# Leakage through isolated pores of a two-dimensional barrier

## Statement

An atomically thin, otherwise impermeable sheet lies on a dielectric film of thickness $h$. It has $n$ circular pores of radius $a$ per unit area. The concentration of the diffusing species is $c_0$ at every pore mouth and zero at the far face of the film. For $a\ll n^{-1/2}$ and $a\ll h$ the steady flux, averaged over the sheet, is

$$J\simeq J_0=\frac{c_0}{\dfrac{1}{4Dan}+\dfrac{h}{D}} .$$

The first term is the resistance of the spreading zones below the pores, the second that of the uniform film.

The proof gives more. With $L=n^{-1/2}$,

$$\frac{c_0}{J}=\frac{1}{4Dan}+\frac hD-\frac{\delta-\varepsilon}{Dn},\qquad \frac{\ln 2}{2\pi h}\le\delta\le\frac{\ln 2}{2\pi h}+\frac{2}{\pi L},\qquad |\varepsilon|\le C a^2\left(\frac1{L^3}+\frac1{h^3}\right),$$

where $C$ is a pure number.

## Premises and conventions

1. The film fills $0<z<h$, and the sheet is the plane $z=0$. The species moves by diffusion alone, with constant $D$ and no drift, trapping or mutual interaction. Its mean concentration $c$ therefore obeys $\nabla^2c=0$ in the steady state.
2. The pores form a square lattice of spacing $L$, so $n=1/L^2$, and $4a\le L$, $4a\le h$.
3. On each mouth $c=c_0$, taken on the film side. On the rest of the sheet $\partial c/\partial z=0$. At the sink $c(z=h)=0$.
4. $Q$ denotes the current through one pore (particles per time), so that $J=nQ$. Currents into the film are positive.

## Proof

### Step 1. One pore on a half-space

A point source of current $Q$ on a reflecting plane emits into a hemisphere, hence $c=Q/(2\pi Dr)$. Distribute the current over the mouth with the density

$$q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},\qquad \int_0^a q\,2\pi r\,dr=Q .$$

Take any point of the mouth and polar coordinates $(s,\phi)$ about it. The area element $s\,ds\,d\phi$ cancels the $1/s$ of the point source, so

$$c=\frac{1}{2\pi D}\int_0^{\pi}d\phi\int_{\text{chord}}q\,ds ,$$

where each chord through the point is traversed in full. On a chord with ends $s_-$ and $s_+$ one has $a^2-r^2=(s_+-s)(s-s_-)$, and

$$\int_{s_-}^{s_+}\frac{ds}{\sqrt{(s_+-s)(s-s_-)}}=\pi .$$

The result does not depend on the chord or on the point:

$$c=\frac{1}{2\pi D}\,\frac{Q}{2\pi a}\,\pi\cdot\pi=\frac{Q}{4Da}.$$

This density thus gives a uniform concentration on the mouth, and a single pore on a half-space carries $Q=4Dac_0$.

### Step 2. The trial field in the film

Let every mouth of the lattice emit the density $q$ of Step 1, and let $\tilde c$ be the resulting steady field with $\tilde c(z=h)=0$. Write the surface response to a periodic set of unit point sources, at lateral separation $\boldsymbol\rho$, as

$$\frac1D\left[\frac{1}{2\pi\rho}+E(\boldsymbol\rho)\right].$$

$E$ contains the neighbouring pores and all images produced by the sink. By Step 1 the concentration on a mouth is

$$\tilde c(\mathbf r)=\frac QD\left[\frac1{4a}+\frac1Q\int q(\mathbf r')\,E(\mathbf r-\mathbf r')\,d^2r'\right].$$

$E$ varies little over a mouth:

- It is even in $\boldsymbol\rho$, so its expansion has no linear term.
- The pore's own images lie at distances $2|m|h$. Their second derivatives sum to at most a constant times $h^{-3}$.
- A neighbour at distance $R$, together with its images, has second derivatives of at most a constant times $R^{-3}$. For $R\le h$ this follows from the direct source and from images no nearer than $2h$. For $R>h$ it follows because the field in a film with one reflecting and one absorbing face decays exponentially in $R/h$.
- The lattice sum of $R^{-3}$ converges and is proportional to $L^{-3}$.

Since $\rho\le2a$, the bracket equals $1/(4a)+E(0)+\varepsilon(\mathbf r)$, with $\varepsilon$ bounded as stated.

### Step 3. From the trial field to the true current

Let $c$ be the true field, $q_t$ its current density on a mouth and $Q_t$ its current per pore. By the maximum principle $c\le c_0$, so $q_t\ge0$. Apply Green's identity to $c$ and $\tilde c$ in one lattice cell. The side faces cancel by periodicity, the sink contributes nothing because both fields vanish there, and the closed part of the sheet carries no flux. What remains is

$$c_0Q=\int_{\text{mouth}}\tilde c\,q_t\,d^2r .$$

The right side is $Q_t$ times an average of $\tilde c$ with non-negative weight. Therefore

$$\frac{c_0}{Q_t}=\frac1D\left[\frac1{4a}+E(0)+\varepsilon\right],$$

where $\varepsilon$ now stands for its weighted average and obeys the same bound.

### Step 4. The background $E(0)$

A steady response is the time integral of the response to a pulse. With $\tau=Dt$, the pulse response at the source factorises into two lateral factors $P$ and one vertical factor $K$:

$$P(\tau)=\frac{1}{\sqrt{4\pi\tau}}\sum_{j=-\infty}^{\infty}e^{-j^2L^2/4\tau},\qquad K(\tau)=\frac1{\sqrt{\pi\tau}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-m^2h^2/\tau}.$$

The alternating signs place a zero at $z=h$ and a reflecting face at $z=0$. The singular part $1/(2\pi\rho)$ is the same integral for a single source on a half-space. Subtracting it and letting $\rho\to0$ gives

$$E(0)=\int_0^\infty\left[K P^2-\frac{1}{4\pi\tau\sqrt{\pi\tau}}\right]d\tau .$$

In one dimension a steady unit flux through the film produces the surface concentration $h/D$, hence $\int_0^\infty K\,d\tau=h$. Define $\delta=h/L^2-E(0)$. Adding and subtracting $K/(4\pi\tau)$ yields

$$\delta=\int_0^\infty\frac{1}{4\pi\tau}\left[\frac1{\sqrt{\pi\tau}}-K\right]d\tau+\int_0^\infty K\left[\frac1{L^2}+\frac1{4\pi\tau}-P^2\right]d\tau .$$

**First integral.** Since $\int_0^\infty\tau^{-3/2}e^{-m^2h^2/\tau}d\tau=\sqrt\pi/(mh)$ for $m\ge1$, it equals

$$-\frac{1}{2\pi h}\sum_{m=1}^\infty\frac{(-1)^m}{m}=\frac{\ln2}{2\pi h}.$$

**Second integral, upper bound.** The term $j=0$ gives $P\ge1/\sqrt{4\pi\tau}$. Poisson summation gives $P=L^{-1}\sum_j e^{-4\pi^2j^2\tau/L^2}\ge1/L$. The bracket is therefore at most the smaller of $1/L^2$ and $1/(4\pi\tau)$, which are equal at $\tau_0=L^2/4\pi$. Absorption at the sink can only lower the density, so $0\le K\le1/\sqrt{\pi\tau}$. The integral is at most

$$\int_0^{\tau_0}\frac{d\tau}{L^2\sqrt{\pi\tau}}+\int_{\tau_0}^\infty\frac{d\tau}{4\pi\tau\sqrt{\pi\tau}}=\frac1{\pi L}+\frac1{\pi L}=\frac2{\pi L}.$$

**Second integral, lower bound.** Put $u=4\pi\tau/L^2$ and $\vartheta(u)=LP=\sum_je^{-\pi j^2u}$. The bracket is non-negative if $\vartheta(u)^2\le1+1/u$. Because $\vartheta(1/u)^2=u\,\vartheta(u)^2$, this inequality at $u$ implies it at $1/u$, and $u\ge1$ suffices. With $w=e^{-\pi u}$ a geometric series bounds the sum: $\vartheta\le(1+w)/(1-w)$, so

$$u\,(\vartheta^2-1)\le\frac{4uw}{(1-w)^2}.$$

For $u\ge1$ the right side decreases with $u$. Its value at $u=1$ is 0.189, which is below 1. The bracket is non-negative, and so is the integral.

Together these results give the stated bounds on $\delta$.

### Step 5. Assembly

Insert $E(0)=nh-\delta$ into Step 3 and divide by $n$:

$$\frac{c_0}{J}=\frac1{4Dan}+\frac hD-\frac{\delta-\varepsilon}{Dn}.$$

Relative to the pore term $1/(4Dan)$, the correction $\delta$ amounts to

$$4a\delta\le\frac{8a}{\pi L}+\frac{2a\ln2}{\pi h},$$

and $\varepsilon$ contributes a term of third order in $a/L$ and $a/h$. Both vanish as $a/L\to0$ and $a/h\to0$, whatever the ratio $h/L$. Since $c_0/J_0$ is at least as large as the pore term, $J/J_0\to1$. This proves the formula. $\blacksquare$

## Consequences

- The two resistances are equal at the pore density $n^*=1/(4ah)$.
- For $n\ll n^*$, $J_0\to4Danc_0$. The flux is proportional to the pore radius, not to the pore area, and does not depend on $h$.
- For $n\gg n^*$, $J_0\to Dc_0/h$, the flux without a barrier. Together with $a\ll L$ this limit requires $h\gg L^2/(4a)$.
- Relative to the film without a barrier, the flux is reduced by the factor $4anh/(1+4anh)$, which contains neither $D$ nor $c_0$.

## Numerical illustration: copper through porous graphene into SiO₂

Consider a model of a graphene barrier between copper and a SiO₂ film of thickness 20 nm. The pores have a diameter of 1 nm, so $a=$ 0.500 nm. Three parameters are assumed: a pore density $n=$ 10¹² cm⁻², a copper diffusivity $D=$ 10⁻¹⁴ cm²/s in the oxide, and a mouth concentration $c_0=$ 10¹⁸ cm⁻³. The fluxes below are those of this model.

The pore spacing is $L=$ 10 nm, which gives $a/L=$ 0.0500 and $a/h=$ 0.0250. The two resistances are

| Term | Value (s/cm) |
|---|---|
| pores, $1/(4Dan)$ | 5.00 × 10⁸ |
| film, $h/D$ | 2.00 × 10⁸ |

The flux follows as

$$J_0=\frac{c_0}{1/(4Dan)+h/D}$$

= 1.43 × 10⁹ cm⁻² s⁻¹, or 0.00143 atoms per second through each pore.

Without the barrier the flux would be $Dc_0/h=$ 5.00 × 10⁹ cm⁻² s⁻¹. The porous sheet passes the fraction 0.286 of it, although its open area fraction $\pi a^2n$ is 0.00785. The density at which pores and film resist equally is $n^*=$ 2.50 × 10¹² cm⁻².

The flux $J_0$ is compared with its two limits, $4Danc_0$ for the pores alone and $Dc_0/h$ for the film alone, as the pore density varies at fixed $a=$ 0.500 nm, $h=$ 20 nm, $D=$ 10⁻¹⁴ cm²/s and $c_0=$ 10¹⁸ cm⁻³. It follows the pore limit at low density and bends towards the film limit at high density. At $n^*$, where the limits cross, it is half of either.

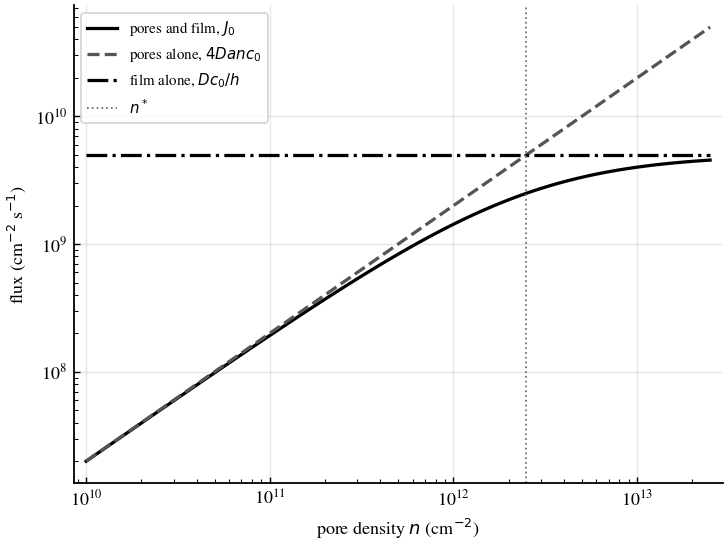

Evaluating the integrals of Step 4 for this geometry gives $\delta L=$ 0.621. With this correction, and with $\varepsilon$ dropped, the flux is 1.57 × 10⁹ cm⁻² s⁻¹, which is 9.73 % above $J_0$. The upper bound on $\delta$ would allow 11.0 %.